\section*{How do dipolar fluctuations change the Curie--Weiss law in a model of Pb$_5$Ge$_3$O$_{11}$?}

\textbf{Question.} I describe the susceptibility of Pb$_5$Ge$_3$O$_{11}$ with a Landau model: one polarisation component $P$ along $z$, a continuous transition at $T_c$, and a free energy with $P^2$ and $P^4$ terms. This gives $\chi\propto 1/t$ with $t=(T-T_c)/T_c$. I have read that the dipole interaction adds powers of $\ln t$. Where do they come from, which powers appear in $\chi$, the spontaneous polarisation, the specific heat and the critical isotherm, and what would they do to my $\chi(T)$?

\subsection*{Answer}

The logarithms come from fluctuations whose wavevectors lie nearly perpendicular to $z$. Five problems lead from there to $\chi(T)$.

\textbf{Model and conventions.} Units are SI, $E$ is the macroscopic field along $z$, and $\chi=\varepsilon_0^{-1}\,\partial P/\partial E$. For uniform $P$ the free energy density is
\begin{equation}
f=\tfrac12 a t P^2+\tfrac14 bP^4,\qquad E=\frac{\partial f}{\partial P},\qquad a,b>0 .
\end{equation}
A fluctuation of wavevector $\mathbf q$ also costs gradient energy, with coefficient $g$, and depolarisation energy. The model contains wavevectors $q<\Lambda$, and $t_0$ is defined by $g\Lambda^2=at_0$. The crystal is treated as rigid, without strain coupling.

\subsubsection*{Problem 1: which fluctuations matter?}

Find the stiffness of a polarisation wave and integrate its inverse square over a thin shell of $q$, for $g\Lambda^2\ll\Delta$, where $\Delta=1/(\varepsilon_0\varepsilon_b)$ and $\varepsilon_b$ is the background permittivity.

\textbf{Solution.} Let $u=q_z/q$. The wave carries bound charge, whose field along $z$ is $-\Delta u^2P_{\mathbf q}$. The energy per mode is therefore $\frac12 S|P_{\mathbf q}|^2$, with
\begin{equation}
S=m^2+gq^2+\Delta u^2,\qquad m^2=at+3bP^2 .
\end{equation}
Here $m^2$ is the second derivative of $f$ at the uniform $P$. Take $m^2\ll gq^2$. Since $gq^2\ll\Delta$, small $u$ dominates the angular integral and its limits can be moved to infinity:
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{(gq^2+\Delta u^2)^2}=\frac{\pi}{2\sqrt{\Delta}\,(gq^2)^{3/2}} .
\end{equation}
With $d^3q/(2\pi)^3=q^2\,dq\,du/(4\pi^2)$ and the scale variable $L=2\ln(\Lambda/q)$, a shell of width $dL$ contributes
\begin{equation}
\int_{\rm shell}\frac{d^3q}{(2\pi)^3}\frac1{S^2}=N\,dL,\qquad N=\frac{1}{16\pi\sqrt{\Delta}\,g^{3/2}} .
\end{equation}
Equal steps in $\ln q$ contribute equally, so the sum over shells is a logarithm.

\subsubsection*{Problem 2: what does one shell do to $a$ and $b$?}

Integrate out one shell and read off the changes of the coefficients.

\textbf{Solution.} Gaussian integration over the shell adds
\begin{equation}
df=\frac{k_BT_c}{2}\int_{\rm shell}\frac{d^3q}{(2\pi)^3}\ln S .
\end{equation}
The term linear in $m^2$ shifts the transition temperature and adds a term linear in $t$. Let $T_c$ denote the shifted temperature, and drop the linear term, which has no second derivative. The quadratic term is
\begin{equation}
df=-\frac{\kappa}{4}\,(at+3bP^2)^2\,dL,\qquad \kappa=k_BT_cN .
\end{equation}
Let $f_0$ be the part of $f$ independent of $P$. Comparing powers of $P$ gives
\begin{equation}
\frac{db}{dL}=-9\kappa b^2,\qquad \frac{da}{dL}=-3\kappa ab,\qquad \frac{df_0}{dL}=-\frac{\kappa}{4}a^2t^2 .
\end{equation}
At this order the correction to the quadratic term does not depend on the wavevector of the slower modes, so $g$ stays fixed. The loop terms are local, so they leave the direction-dependent term $\Delta u^2$ unchanged.

\subsubsection*{Problem 3: how do the logarithms add up?}

Solve these equations from $L=0$, where the coefficients are $a$, $b$ and $f_0=0$.

\textbf{Solution.} Define
\begin{equation}
x=9\kappa b=\frac{9k_BT_c\,b}{16\pi\sqrt{\Delta}\,g^{3/2}},\qquad \ell=1+xL .
\end{equation}
The first equation gives $b(L)=b/\ell$. The second then gives $a(L)=a\,\ell^{-1/3}$, and integrating the third gives $f_0=-(a^2t^2/12b)(\ell^{1/3}-1)$. Together,
\begin{equation}
f=-\frac{a^2t^2}{12b}\left(\ell^{1/3}-1\right)+\frac{at}{2\,\ell^{1/3}}P^2+\frac{b}{4\,\ell}P^4 .
\end{equation}
The flow stops where $gq^2$ has fallen to $m^2$, so $L=\ln(at_0/m^2)$.

Leading-logarithmic order means $x\to0$ at fixed $xL$. Each further loop brings another factor $\kappa b$ and changes the results by relative order $x$, so it drops out. At $E=0$ and $t\neq0$, replacing $m^2$ by $a|t|$ inside $L$ is allowed for the same reason, and
\begin{equation}
\ell=1+x\ln\frac{t_0}{|t|} .
\end{equation}

\subsubsection*{Problem 4: what are the observable powers?}

Find $\chi$, the spontaneous polarisation $P_s$, the critical isotherm and the specific heat per volume $C$.

\textbf{Solution.} Differentiating $\ell$ itself produces a factor $x$ without a compensating $L$, so $\ell$ is held fixed in derivatives.

\emph{Susceptibility.} For $t>0$ and $P=0$, $\partial^2f/\partial P^2=at\,\ell^{-1/3}$. Hence
\begin{equation}
\chi=\frac{\ell^{1/3}}{\varepsilon_0 a t}\ \propto\ t^{-1}|\ln t|^{1/3}\qquad (t\to0^+).
\end{equation}

\emph{Spontaneous polarisation.} For $t<0$ and $E=0$, the minimum lies at
\begin{equation}
P_s=\sqrt{\frac{a|t|}{b}}\;\ell^{1/3}\ \propto\ |t|^{1/2}\,\bigl|\ln|t|\bigr|^{1/3}.
\end{equation}
The curvature there is $2a|t|\ell^{-1/3}$, so at equal $|t|$ the susceptibility is half its value above $T_c$.

\emph{Critical isotherm.} At $t=0$ the flow is stopped by $P$. To this order $m^2$ inside $L$ may be replaced by $3bP^2$, and
\begin{equation}
E=\frac{bP^3}{1+2x\ln(P_0/P)}\ \propto\ \frac{P^3}{|\ln P|},\qquad P_0=\sqrt{\frac{at_0}{3b}} ,
\end{equation}
where the proportionality holds for $P\to0$, with $P$ in units of $P_0$ inside the logarithm.

\emph{Specific heat.} Inserting $P_s$ gives $f=-(a^2t^2/12b)(4\ell^{1/3}-1)$ below $T_c$. Above $T_c$, $f=f_0$. With $C=-T\,\partial^2f/\partial T^2$,
\begin{equation}
C_+=\frac{a^2}{6bT_c}\left(\ell^{1/3}-1\right),\qquad C_-=\frac{a^2}{6bT_c}\left(4\ell^{1/3}-1\right).
\end{equation}
Both grow as $|\ln|t||^{1/3}$, and $C_+/C_-\to1/4$ as $|t|\to0$. Setting $\ell=1$ recovers the Landau jump $a^2/(2bT_c)$.

\subsubsection*{Problem 5: what happens to $\chi(T)$ in the Pb$_5$Ge$_3$O$_{11}$ model?}

Use these assumed parameters, which define a model and are not measured properties of the crystal:
\begin{itemize}
\item $T_c$ = 450 K and Curie constant $C_W$ = 10000 K, so that $a=T_c/(\varepsilon_0C_W)$;
\item $b$ = 7 × 10¹¹ J\,m$^5$/C$^4$ and $g$ = 2 × 10⁻⁹ J\,m$^3$/C$^2$;
\item $\varepsilon_b$ = 20 and $t_0$ = 0.05.
\end{itemize}
Find $\chi$ at three temperatures above $T_c$, and a plot that reveals the logarithm.

\textbf{Solution.} First check the angular integral. At the cutoff $g\Lambda^2/\Delta$ = 0.0450, and integrating over the actual range $-1<u<1$ changes the result of Problem 1 by less than one per cent. The coupling is $x$ = 0.116. Since $\varepsilon_0at=(T-T_c)/C_W$,
\begin{equation}
\chi=\frac{C_W}{T-T_c}\left[1+x\ln\frac{t_0T_c}{T-T_c}\right]^{1/3}.
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$T-T_c$ (K) & $\ell$ & $C_W/(T-T_c)$ & $\chi$\\
\hline
1 & 1.36 & 1.00 × 10⁴ & 1.11 × 10⁴\\
0.1 & 1.63 & 1.00 × 10⁵ & 1.18 × 10⁵\\
0.01 & 1.89 & 1.00 × 10⁶ & 1.24 × 10⁶
\end{tabular}
\end{center}

The correction raises $\chi$ above the Curie--Weiss value in every row. Cubing the result turns it into a straight line:
\begin{equation}
\left[\frac{\chi\,(T-T_c)}{C_W}\right]^3=1+x\ln\frac{t_0T_c}{T-T_c} .
\end{equation}
Plot the left side against $\ln[t_0T_c/(T-T_c)]$: the slope is $x$, whereas a pure Curie--Weiss law gives slope zero.

On a log-log plot of $\chi$ the same effect appears as a local exponent,
\begin{equation}
\gamma_{\rm eff}=-\frac{d\ln\chi}{d\ln t}=1+\frac{x}{3\ell} ,
\end{equation}
which equals 1.024 at $T-T_c$ = 0.1 K and tends to 1 as $t\to0$.

The logarithmic term equals the constant term when $\ell=2$, that is at
\begin{equation}
T-T_c=t_0T_c\,e^{-1/x} .
\end{equation}
In this model that is 4.01 mK. All three rows of the table have $\ell<2$, so there the full bracket must be used for $\chi(T)$; the pure power $|\ln t|^{1/3}$ is its limit for $x\ln(t_0/t)\gg1$.

The full bracket is compared with the pure power $[x\ln(t_0/t)]^{1/3}$ and with the Curie–Weiss law in the figure, which shows $\chi\,(T-T_c)/C_W$ for $T_c$ = 450 K, $t_0$ = 0.05 and $x$ = 0.116. The pure power lies below the full result throughout, and the gap closes only slowly towards $T_c$. At $\ell=2$ the pure power just reaches the Curie–Weiss value, while the full result is already 1.26 times that value.

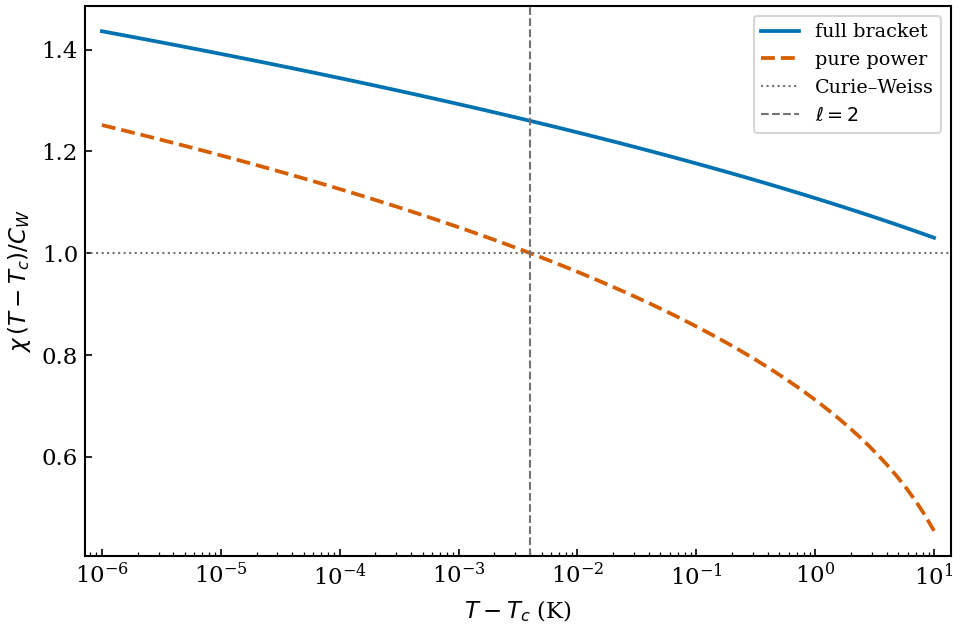

